No binding of the uncorrelated one-centre Pekar bipolaron

Result

Two electrons in a polar crystal share one orbital around one centre. The lattice is a classical field that has relaxed around them. With η = ε∞/εs, the ratio of the high-frequency to the static relative permittivity, the lowest energy of such a pair is

  E_bp = 2E_pol [(1 − 2η)/(1 − η)]²  for 0 ≤ η < 1/2,
  E_bp = 0               for 1/2 ≤ η < 1,

where E_pol < 0 is the energy of a single polaron in the same description. Hence E_bp ≥ 2E_pol, with equality at η = 0 and at no other η in the range. The pair never lies below two separate polarons.

1. Premises and conventions

(a) The crystal is an infinite, isotropic, linear dielectric continuum. Its relative permittivities satisfy 0 < ε∞ < εs. The value η = 0 means the limit εs → ∞ at fixed ε∞.

(b) An electron in the conduction band has the isotropic effective mass m. Energies are counted from the band minimum with an undistorted lattice.

(c) The ionic polarisation P(r) is a classical static field that takes the value of lowest energy for the given electron state. This is the adiabatic, strong-coupling description of Pekar.

(d) The electronic polarisation of the crystal follows instantaneously. Two conduction electrons at distance d therefore repel each other with energy A/(ε∞ d), where A = e²/(4πε₀) and ε₀ is the vacuum permittivity. The interaction of one electron with the electronic polarisation that it induces itself is part of the band energy.

(e) The pair is a spin singlet with the spatial wave function Ψ(r₁, r₂) = φ(r₁) φ(r₂). This product is what "uncorrelated" and "one-centre" mean here.

Orbitals are normalised, ∫|φ|² d³r = 1, and have a finite gradient integral. Three functionals of the orbital are needed:

  G[φ] = ∫ |∇φ|² d³r
  T[φ] = (ħ²/m) G[φ]/2
  J[φ] = ∬ |φ(r)|² |φ(r′)|² / |r − r′| d³r d³r′

T is the kinetic energy. J is the mean inverse distance of two independent particles that both have the density |φ|².

2. Energy of the relaxed lattice

Let n(r) be the number density of the conduction electrons and ρ = −e n their charge density. The displacement field D(r) is the curl-free field with ∇·D = ρ.

At fixed D the total polarisation is D(1 − 1/εs) when the ions have relaxed, and D(1 − 1/ε∞) when they are held in place. The ionic part is the difference:

  P = D/ε*,  1/ε* = 1/ε∞ − 1/εs = (1 − η)/ε∞.   (1)

A curl-free polarisation P produces the electric field −P/ε₀. Let Φ be the corresponding potential, so that ∇Φ = P/ε₀. Integration by parts gives its interaction energy with the electrons:

  ∫ ρΦ d³r = ∫ (∇·D)Φ d³r = −∫ D·∇Φ d³r = −(1/ε₀) ∫ P·D d³r.

In a linear medium the elastic cost is quadratic in P. With a stiffness K, the lattice part of the energy is

  E_lat = (1/ε₀) ∫ [K P²/2 − P·D] d³r.

The integrand is smallest at P = D/K. Comparison with (1) fixes K = ε*. Inserting the minimum gives

  E_lat = −(1/(2ε₀ε*)) ∫ D² d³r.

Now write D = −∇ψ with −∇²ψ = ρ. Then ∫D² d³r = ∫ρψ d³r, and ψ is the Coulomb integral of ρ with the factor 1/(4π). Therefore

  E_lat = −(A/(2ε*)) ∬ n(r) n(r′)/|r − r′| d³r d³r′.   (2)

The factor 1/2 is the net of the interaction energy and the elastic cost, which is half as large and of opposite sign.

3. One polaron

For one electron n = |φ|², so the double integral in (2) is J[φ]. The energy is

  F₁[φ] = T[φ] − (g₁/2) J[φ],  g₁ = A(1 − η)/ε∞,   (3)

and E_pol is the infimum of F₁ over all normalised orbitals.

4. Two electrons in the same orbital

There are three contributions.

Kinetic energy: each of the two electrons contributes T.

Lattice energy: the density is n = 2|φ|², so the double integral in (2) is four times J. The contribution is −(2/ε*)AJ = −2(1 − η)AJ/ε∞.

Repulsion: the mean of A/(ε∞|r₁ − r₂|) in the product state is +AJ/ε∞.

The sum is

  F₂[φ] = 2{ T − (1 − η)AJ/ε∞ } + AJ/ε∞
      = 2{ T − (1 − 2η)AJ/(2ε∞) }
      = 2{ T[φ] − (g₂/2) J[φ] },  g₂ = A(1 − 2η)/ε∞.   (4)

The pair energy is twice a one-polaron functional in which g₁ has been replaced by the smaller or equal coupling g₂. E_bp is the infimum of F₂.

A first inequality follows without any minimisation. Since g₁ − g₂ = Aη/ε∞ = A/εs,

  F₂[φ] = 2F₁[φ] + (A/εs) J[φ].   (5)

The last term is the repulsion screened by the full static permittivity. It is non-negative, so F₂[φ] ≥ 2F₁[φ] ≥ 2E_pol for every orbital, and hence E_bp ≥ 2E_pol. The scaling argument below gives the value of E_bp and settles when equality occurs.

5. Why 2E_pol is the reference

Take two normalised orbitals φa and φb that vanish outside two separate bounded regions, and put one electron in each. Because φaφb = 0 everywhere, no exchange term arises. Let X be the double integral of |φa(r)|²|φb(r′)|²/|r − r′|. The cross terms of (2) give −AX/ε*, and the direct repulsion gives +AX/ε∞. Their sum is AX/εs.

As the regions move apart, X → 0 and the total energy tends to F₁[φa] + F₁[φb]. Orbitals of bounded extent can bring F₁ as close to E_pol as desired, because they approximate every admissible orbital together with its T and J. Two distant polarons therefore have the energy 2E_pol. Binding would require an energy below this value.

6. The polaron energy is finite and negative

The scaling argument needs E_pol to be finite, and the strict inequality needs E_pol < 0. Both follow from explicit bounds, which the illustration uses again.

Upper bound. Insert the Gaussian φ(r) = (a²/π)^(3/4) exp(−a²r²/2) with a > 0. Its gradient integral is G = 3a²/2. The separation s of two independent particles with density |φ|² has the density (a²/2π)^(3/2) exp(−a²s²/2), so

  J = ∫₀^∞ 4πs (a²/2π)^(3/2) exp(−a²s²/2) ds = a √(2/π).

Thus F₁ = (3/4)ħ²a²/m − g₁a/√(2π). The minimum lies at a = √(2/π) m g₁/(3ħ²), and its value gives

  E_pol ≤ −m g₁²/(6πħ²) < 0.   (6)

Lower bound. For a function f(s) in three dimensions, a constant k > 0 and the radial unit vector ŝ,

  0 ≤ ∫ |∇f + kŝf|² d³s = ∫ |∇f|² d³s + k² ∫ |f|² d³s + k ∫ ŝ·∇|f|² d³s.

Since the divergence of ŝ is twice the inverse of s, integration by parts turns the last integral into −2∫|f|²/s d³s. Halving both sides gives

  k ∫ |f|²/s d³s ≤ (1/2) ∫ |∇f|² d³s + (k²/2) ∫ |f|² d³s.   (7)

The steps hold for smooth functions that vanish at large distance, and (7) extends by continuity to all square-integrable f with a finite gradient integral.

Apply (7) to Ψ = φ(r₁)φ(r₂) as a function of s = r₁ − r₂ at fixed centre R = (r₁ + r₂)/2, and integrate over R. In these coordinates ∇_s = (∇₁ − ∇₂)/2. With the vector p = ∫φ*∇φ d³r,

  ∬ |∇_sΨ|² d³s d³R = (G − |p|²)/2 ≤ G/2.

Hence kJ ≤ G/4 + k²/2. The choice k = √(G/2) gives J ≤ √(G/2). Inserted in (3), this yields

  F₁ ≥ (ħ²/m) G/2 − (g₁/(2√2)) √G.

The right-hand side is a quadratic function of √G. Its minimum gives

  E_pol ≥ −(m/ħ²)(g₁/4)².   (8)

So E_pol is finite and strictly negative for every η with 0 ≤ η < 1.

7. Scaling

For λ > 0 define φ_λ(r) = λ^(3/2) φ(λr). This orbital is normalised. Substituting λr as the new integration variable shows that

  T[φ_λ] = λ² T[φ],  J[φ_λ] = λ J[φ].   (9)

The kinetic energy contains two derivatives and J contains one inverse length.

Let 0 ≤ η < 1/2, so that g₂ > 0, and choose λ = g₂/g₁ = (1 − 2η)/(1 − η). Then

  F₂[φ_λ] = 2{ λ²T[φ] − (g₂/2) λJ[φ] }
       = 2λ² { T[φ] − (g₂/(2λ)) J[φ] }
       = 2λ² { T[φ] − (g₁/2) J[φ] }
       = 2λ² F₁[φ].

The map φ → φ_λ has an inverse, namely the same map with 1/λ, so φ_λ runs through all normalised orbitals when φ does. Taking the infimum on both sides gives

  E_bp = 2λ² E_pol = 2E_pol [(1 − 2η)/(1 − η)]²,  0 ≤ η < 1/2.   (10)

If an orbital φ₁ attains E_pol, then φ_λ attains E_bp. It has the same shape, with all lengths multiplied by 1/λ = (1 − η)/(1 − 2η).

Let now 1/2 ≤ η < 1. Then g₂ ≤ 0, and both terms in the braces of (4) are non-negative, so F₂ ≥ 0. By (9), F₂[φ_λ] → 0 as λ → 0. Therefore E_bp = 0, approached by spreading the orbital without limit. Formula (10) must not be continued into this range: its square would grow again beyond η = 1/2, whereas the coupling has changed sign and no longer attracts.

8. Comparison with two polarons

Define the excess energy Δ = E_bp − 2E_pol. A positive Δ means that the pair is unbound. For 0 ≤ η < 1/2, equation (10) gives

  Δ = 2|E_pol| {1 − [(1 − 2η)/(1 − η)]²}.

The numerator of the difference is (1 − η)² − (1 − 2η)² = 2η − 3η² = η(2 − 3η), so

  Δ = 2|E_pol| η(2 − 3η)/(1 − η)².   (11)

For 0 < η < 1/2 each factor is positive, hence Δ > 0. At η = 0 the excess vanishes. For 1/2 ≤ η < 1 the pair energy is zero, and Δ = 2|E_pol| > 0. This proves the result for the whole range 0 ≤ η < 1.

The plot below shows the pair energy E_bp as a function of η, in units of 2|E_pol| with E_pol taken at the same η. The curve starts at the level of two separate polarons at η = 0, rises above it as η grows, and stays at zero from η = 1/2 on. The distance between the curve and that level is the excess Δ in these units.

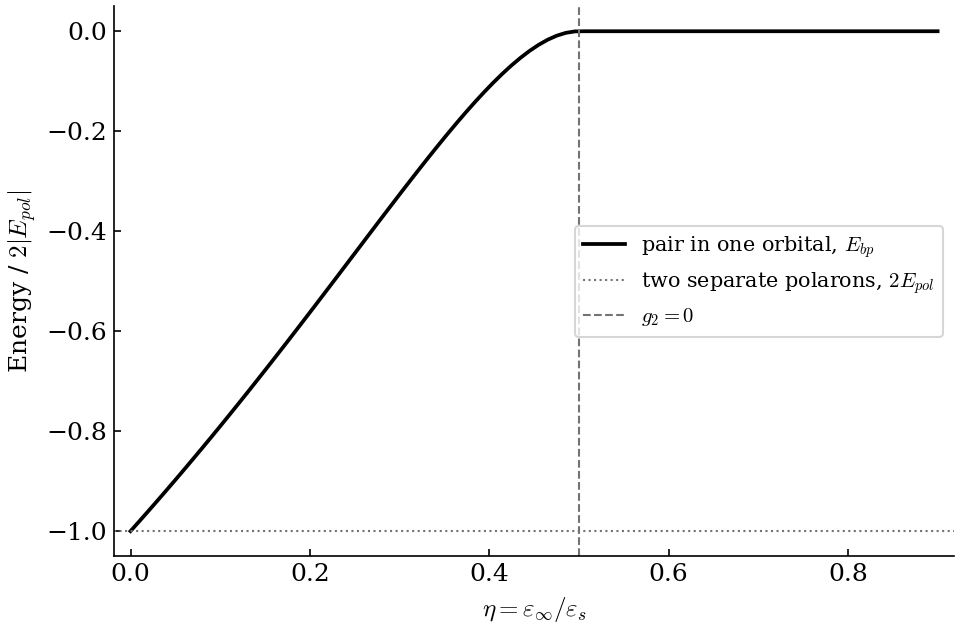

The degeneracy at η = 0 can be read from (5). For εs → ∞ the statically screened repulsion vanishes, and what remains is twice the one-polaron functional.

9. What the result does and does not exclude

Let E₂ be the infimum of the pair energy over all normalised singlet wave functions Ψ(r₁, r₂), with the lattice relaxed as in (2). The products φ(r₁)φ(r₂) are a subset of these functions, so E₂ ≤ E_bp. The separated states of section 5, symmetrised in the two electrons, give E₂ ≤ 2E_pol. For η > 0 the chain is

  E₂ ≤ 2E_pol < E_bp.

The same-orbital state is therefore not the ground state of the full two-electron problem when η > 0. The derivation excludes binding within the product form of premise (e). It does not decide whether E₂ lies below 2E_pol. A bound pair, if there is one, must have a wave function outside that form.

Numerical illustration: a model gate oxide

Consider a model gate oxide, treated as the infinite isotropic continuum of section 1. Its assumed parameters are η = 0.15, ε∞ = 4.5 and m = 2 mₑ, where mₑ is the free-electron mass. The static permittivity is then εs = ε∞/η = 30.0.

The scale factor is λ = (1 − 2η)/(1 − η) = 0.824, and the energy ratio is

  E_bp/(2E_pol) = λ² = 0.678.

The pair keeps this fraction of the energy of two separate polarons. If the polaron orbital exists as a minimiser, the pair orbital is wider by the factor 1/λ = 1.21.

For energies in absolute units, (8) and (6) enclose the polaron energy:

  −121 meV ≤ E_pol ≤ −103 meV.

Doubling these bounds, and then multiplying them by λ², gives

  two polarons: −243 meV ≤ 2E_pol ≤ −206 meV,
  pair in one orbital: −165 meV ≤ E_bp ≤ −140 meV.

The two intervals belong to the same unknown E_pol, so the excess follows from (11) and not from subtracting their opposite ends:

  66.3 meV ≤ Δ ≤ 78.1 meV.

In this model the uncorrelated one-centre pair lies above two separate polarons by at least 66.3 meV, and it is unbound.